CLOSED HÜCKEL SOLUTION FOR THE LINEAR POLYENE

Premises and conventions

An unbranched planar chain has N ≥ 2 centres, numbered r = 1, …, N, and two free ends. Its π electrons are described by the following model.

(P1) Each centre carries one real p orbital χ_r perpendicular to the plane of the chain. The χ_r are taken as orthonormal, so that the overlap matrix is the unit matrix I. A molecular orbital is a linear combination ψ = Σ_r c_r χ_r.

(P2) The one-electron Hamiltonian H has the same diagonal element α at every centre, the ends included, and the same element β between each pair of neighbours. All other elements are zero. The equality of β on all bonds defines the unalternated chain. The phases of the χ_r are chosen so that β < 0. Neither α nor β depends on N or on the occupation of the orbitals.

(P3) The neutral chain holds N independent π electrons. In the ground state they fill the orbitals in order of rising energy, at most two of opposite spin to an orbital. The total π energy is the sum of their orbital energies.

The adjacency matrix A has A_rs = 1 if |r − s| = 1 and A_rs = 0 otherwise. By (P2) the matrix of H and its eigenvalues E can be written as

H = αI + βA,   E = α + xβ,   (1)

where x is an eigenvalue of A. Since β < 0, an orbital with x > 0 lies below α and is called bonding. One with x < 0 is antibonding, and one with x = 0 is nonbonding.

Statement

(a) Levels and orbitals. Under (P1) and (P2), put θ_k = kπ/(N+1) for k = 1, …, N. The eigenvalues of A and the orbital energies are

x_k = 2 cos(kπ/(N+1)),   E_k = α + 2β cos θ_k.   (2)

They are nondegenerate, and E_k rises with k. With the sign of each orbital fixed by a positive coefficient on centre 1, the coefficient of centre r in the normalised orbital k is

c_(r,k) = √(2/(N+1)) sin(rkπ/(N+1)).   (3)

These N orbitals are orthonormal and span the space of the χ_r.

(b) Symmetry and nodes. The levels and coefficients obey

x_(N+1−k) = −x_k,
c_(r,N+1−k) = (−1)^(r+1) c_(r,k),
c_(N+1−r,k) = (−1)^(k+1) c_(r,k).   (4)

Along the chain the nonzero coefficients of orbital k change sign k − 1 times.

(c) Gap. Add (P3), let N be even, and put u = π/(2N+2). The highest occupied molecular orbital (HOMO) is k = N/2, and the lowest unoccupied one (LUMO) is k = N/2 + 1. The difference of their energies is

Δ = 4|β| sin u = 4|β| sin(π/(2N+2)).   (5)

For N → ∞ the gap tends to zero and is asymptotically equal to Δ_as = 2π|β|/(N+1). For every even N,

0 < 1 − Δ/Δ_as < π²/[24(N+1)²].   (6)

(d) Ground state. Under the premises of (c), the total π energy is

E_π = Nα + 2β(1/sin u − 1).   (7)

Define the charge and bond-order matrix by P_rs = 2 Σ_k c_(r,k) c_(s,k), with the sum over the occupied orbitals. The π population q_r = P_rr of centre r and the order p_r = P_(r,r+1) of the bond between centres r and r + 1 are

q_r = 1,   p_r = [1/sin u − (−1)^r/sin((2r+1)u)]/(N+1).   (8)

Proof

Step 1. The secular equations as a recurrence.

By the Rayleigh–Ritz principle the orbitals are the stationary points of ⟨ψ|H|ψ⟩/⟨ψ|ψ⟩. In the orthonormal basis of (P1) the conditions for this are Σ_s H_rs c_s = E c_r. For an inner centre, (P2) reduces them to

β c_(r−1) + (α − E) c_r + β c_(r+1) = 0.

The equation for r = 1 lacks the first term, and that for r = N lacks the last. Both take the form of the inner equations if two auxiliary coefficients, c_0 and c_(N+1), are introduced and set to zero. Dividing by β and using α − E = −xβ gives

c_(r−1) + c_(r+1) = x c_r for r = 1, …, N,   c_0 = c_(N+1) = 0.   (9)

This is the eigenvalue equation of A written row by row. Since A is real and symmetric, its eigenvalues are real and its eigenvectors can be chosen real.

Step 2. No level is degenerate.

Write (9) as c_(r+1) = x c_r − c_(r−1). For a given x, the values c_0 = 0 and c_1 fix c_2, then c_3, and so on to the end of the chain. If c_1 were zero, every coefficient would vanish, so an eigenvector has c_1 ≠ 0.

Given two eigenvectors with the same x, subtract from the first the multiple of the second that cancels its first component. The difference solves (9) with c_1 = 0 and therefore vanishes. The two vectors are proportional, so each eigenvalue belongs to a single orbital.

Step 3. Every eigenvalue lies between −2 and 2.

Multiply (9) by c_r and sum over r. Each product of neighbouring coefficients occurs twice, so that

2 Σ_(r=1…N−1) c_r c_(r+1) = x Σ_(r=1…N) c_r².

Now expand the squares of the differences, or of the sums, of neighbouring coefficients, including the two auxiliary zeros. Each c_r² occurs twice, and the preceding relation replaces the cross terms:

Σ_(r=0…N) (c_r ∓ c_(r+1))² = (2 ∓ x) Σ_(r=1…N) c_r².   (10)

If the left side were zero, then c_(r+1) = ±c_r for all r, and c_0 = 0 would make the whole vector vanish. For an eigenvector the left side is thus positive with either sign, and −2 < x < 2. Consequently there is a unique angle θ with

x = 2 cos θ,   0 < θ < π.

Step 4. Solution of the recurrence.

Adding the addition theorems for sin(rθ − θ) and sin(rθ + θ) gives

sin((r−1)θ) + sin((r+1)θ) = 2 cos θ sin(rθ).   (11)

The sequence C sin(rθ) therefore obeys the recurrence in (9) for any constant C, and it vanishes at r = 0. Because sin θ > 0, the choice C = c_1/sin θ makes it agree with the eigenvector at r = 1 as well. By Step 2 these two starting values fix the sequence, so

c_r = C sin(rθ),   r = 0, …, N + 1.

The remaining condition c_(N+1) = 0 requires sin((N+1)θ) = 0, that is, (N+1)θ = kπ with an integer k. The interval 0 < θ < π admits k = 1, …, N.

Conversely, each of these angles θ_k gives a nonzero vector that satisfies all of (9). The cosine falls strictly between 0 and π, so the N values x_k = 2 cos θ_k are distinct and fall with k. A matrix of order N has no further eigenvalues. With β < 0 the energies α + x_k β rise with k, which proves (2).

Step 5. Normalisation and orthogonality.

A finite cosine sum is needed here and again in Step 9. For any angle φ,

2 sin(φ/2) cos(jφ) = sin((j + 1/2)φ) − sin((j − 1/2)φ).

On summing from j = 1 to n, the terms on the right cancel in pairs and leave sin((n + 1/2)φ) − sin(φ/2). Provided that sin(φ/2) ≠ 0, it follows that

Σ_(j=1…n) cos(jφ) = sin((2n+1)φ/2)/[2 sin(φ/2)] − 1/2.   (12)

Take n = N and φ = 2θ_k, which is allowed because sin θ_k > 0. Since (2N+1)θ_k = 2kπ − θ_k, the numerator equals −sin θ_k, and the sum is −1/2 − 1/2 = −1. With sin²(rθ_k) = [1 − cos(2rθ_k)]/2 this gives

Σ_(r=1…N) sin²(rθ_k) = N/2 + 1/2 = (N+1)/2.

By (P1) the squared norm of ψ is Σ_r c_r², so normalisation requires C² = 2/(N+1), the same for every k. The positive root makes the coefficient on centre 1 positive and yields (3).

For two orbitals k and l, evaluate Σ_r Σ_s c_(r,k) A_rs c_(s,l) by letting the symmetric matrix A act first on one vector and then on the other. The two results must agree, so

(x_k − x_l) Σ_r c_(r,k) c_(r,l) = 0.

For k ≠ l the first factor is nonzero, and the orbitals are orthogonal. N orthonormal vectors span a space of dimension N, which completes (a).

Step 6. Pairing, reflection and nodes.

The definition of the angles gives θ_(N+1−k) = π − θ_k. The first two relations of (4) then follow from

cos(π − θ) = −cos θ,   sin(rπ − rθ) = (−1)^(r+1) sin(rθ).

Apart from the nonbonding level k = (N+1)/2, which lies at α for odd N, the levels thus form pairs placed symmetrically about α, and each member of a pair turns into the other when the signs on the even-numbered centres are reversed. The third relation follows from

sin((N+1−r)θ_k) = sin(kπ − rθ_k) = (−1)^(k+1) sin(rθ_k).

The coefficients are therefore symmetric about the middle of the chain for odd k and antisymmetric for even k.

To count the nodes, regard sin(yθ_k) as a function of a continuous variable y between 0 and N + 1. Its zeros divide this range into k intervals of length (N+1)/k, on which its sign alternates. Each interval is longer than 1 and so contains at least one centre in its interior. The nonzero coefficients hence change sign k − 1 times, which completes (b).

Step 7. The frontier orbitals and the gap.

By (2), orbital k is bonding if k < (N+1)/2 and antibonding if k > (N+1)/2. For odd N the orbital k = (N+1)/2 is nonbonding and, by (P3), holds one electron. For even N there are N/2 bonding orbitals, which the N electrons fill completely, and the N/2 antibonding orbitals are empty. From here on N is even.

With u = π/(2N+2) one has θ_k = 2ku and (N+1)u = π/2. The angles of the HOMO and the LUMO are then

θ_(N/2) = Nu = π/2 − u,   θ_(N/2+1) = (N+2)u = π/2 + u.

Since cos(π/2 ∓ u) = ±sin u, the corresponding eigenvalues are

x_(N/2) = 2 sin u,   x_(N/2+1) = −2 sin u.   (13)

In the difference of the two energies α cancels:

Δ = β[x_(N/2+1) − x_(N/2)] = −4β sin u = 4|β| sin u.

This is (5). The form of the HOMO follows from (3) and

sin(rπ/2 − ru) = sin(rπ/2) cos(ru) − cos(rπ/2) sin(ru).

Its coefficients have the magnitude √(2/(N+1)) cos(ru) on the odd-numbered centres and √(2/(N+1)) sin(ru) on the even-numbered ones. By (4) the LUMO has the same magnitudes.

Step 8. The long chain.

As N grows, u falls to zero within the interval from 0 to π/2, on which the sine is increasing. The gap therefore falls monotonically to zero. To find its rate of decrease, start from cos t ≤ 1 and integrate three times from zero. For u > 0 this gives in turn

sin u < u,   1 − cos u < u²/2,   u − sin u < u³/6.

The first and third inequalities, divided by u, combine to

0 < 1 − (sin u)/u < u²/6.

Now Δ_as = 2π|β|/(N+1) = 4|β|u, so that Δ/Δ_as = (sin u)/u, while u²/6 = π²/[24(N+1)²]. This proves (6). The asymptotic form lies above the gap for every even N, and the product (N+1)Δ tends to 2π|β|. This completes (c).

Step 9. Total energy, populations and bond orders.

For an integer m define the sum over the occupied orbitals

S(m) = Σ_(k=1…N/2) cos(mθ_k),

so that S(0) = N/2. For 1 ≤ m ≤ 2N + 1 the angle mu lies strictly between 0 and π, and (12) applies with n = N/2 and φ = 2mu. The argument in its numerator becomes (N+1)mu = mπ/2, whence

S(m) = sin(mπ/2)/[2 sin(mu)] − 1/2.   (14)

By (P3) and (2),

E_π = 2 Σ_(k=1…N/2) (α + 2β cos θ_k) = Nα + 4β S(1).

Inserting S(1) = 1/(2 sin u) − 1/2 gives (7).

For the matrix P, insert (3) into its definition and use 2 sin a sin b = cos(a − b) − cos(a + b):

P_rs = [2/(N+1)] [S(|r − s|) − S(r + s)].   (15)

For s = r, equation (14) gives S(2r) = −1/2, because sin(rπ) = 0. Hence q_r = [2/(N+1)](N/2 + 1/2) = 1.

For s = r + 1 the sums needed are S(1) and S(2r+1). The terms −1/2 cancel in their difference, and sin((2r+1)π/2) = (−1)^r. Equation (15) then becomes the expression for p_r in (8), which completes (d).

Consequences for the bonding

Every centre carries one π electron, but the bond orders alternate although all bonds have the same β. For r = 1, …, N − 1 the quantity sin((2r+1)u) is positive. By (8) the bonds with odd r therefore lie above the reference value 1/[(N+1) sin u], and those with even r lie below it. The departure is smallest for the central bond, r = N/2, where the sine equals 1 and the departure has the magnitude 1/(N+1).

By Step 8, (N+1) sin u tends to π/2 as N → ∞. The order of the central bond thus tends to 2/π. By (7) the π bonding energy per centre, (E_π − Nα)/N, tends to 4β/π.

The two branches of the bond order lie far apart at the ends of the chain and almost meet in its middle. They show (8) for odd and for even r with N = 100 centres, drawn as continuous curves on which only the integers r of the matching parity stand for bonds. The alternation is strongest between p_1 = 0.849 and p_2 = 0.509, and towards the centre both branches come close to the limit 2/π, one from above and one from below.

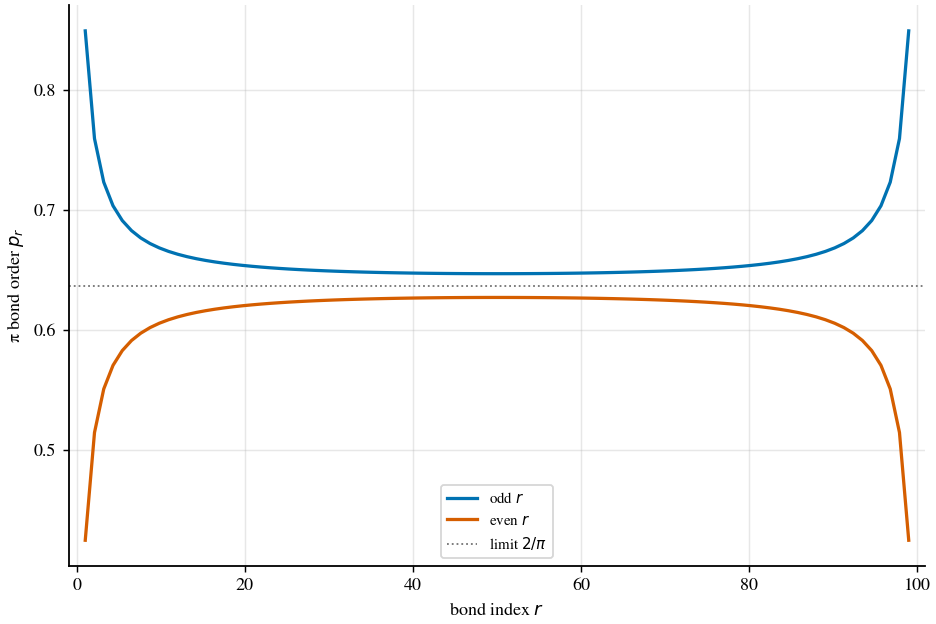

Numerical illustration

Take an unalternated chain of N = 100 centres with an assumed resonance integral β = −2.5 eV, and measure energies from α. The energies below belong to this model chain; the x_k, the coefficients and the bond orders do not depend on the assumed value of β.

Equations (2) and (3), with the normalisation factor √(2/(N+1)) = 0.1407, give the following values at the edges and in the middle of the spectrum.

k | x_k | E_k − α (eV) | c_(1,k)
1 | 1.9990 | -4.9976 | 0.00438
2 | 1.9961 | -4.9903 | 0.00875
49 | 0.0933 | -0.2332 | 0.14057
50 (HOMO) | 0.0311 | -0.0778 | 0.14070
51 (LUMO) | -0.0311 | 0.0778 | 0.14070
52 | -0.0933 | 0.2332 | 0.14057
99 | -1.9961 | 4.9903 | 0.00875
100 | -1.9990 | 4.9976 | 0.00438

The levels span E_N − E_1 = 4|β| cos(π/(N+1)) = 9.995 eV, below the bound 4|β| = 10.00 eV that follows from Step 3.

With u = 0.015552, equation (7) gives a bonding energy per centre of −3.165 eV, against the limit 4β/π = −3.183 eV. By (8) the first two bonds have the orders p_1 = 0.849 and p_2 = 0.509. The central bond has p_50 = 0.627, against the limit 2/π = 0.637.

The HOMO–LUMO gap (5) and its asymptotic form are

Δ = 4|β| sin u = 0.062207 |β| = 0.155518 eV,

Δ_as = 2π|β|/(N+1) = 0.155524 eV.

Their relative difference is 1 − Δ/Δ_as = 4.03126 × 10⁻⁵, which is positive and below the bound π²/[24(N+1)²] = 4.03131 × 10⁻⁵ required by (6).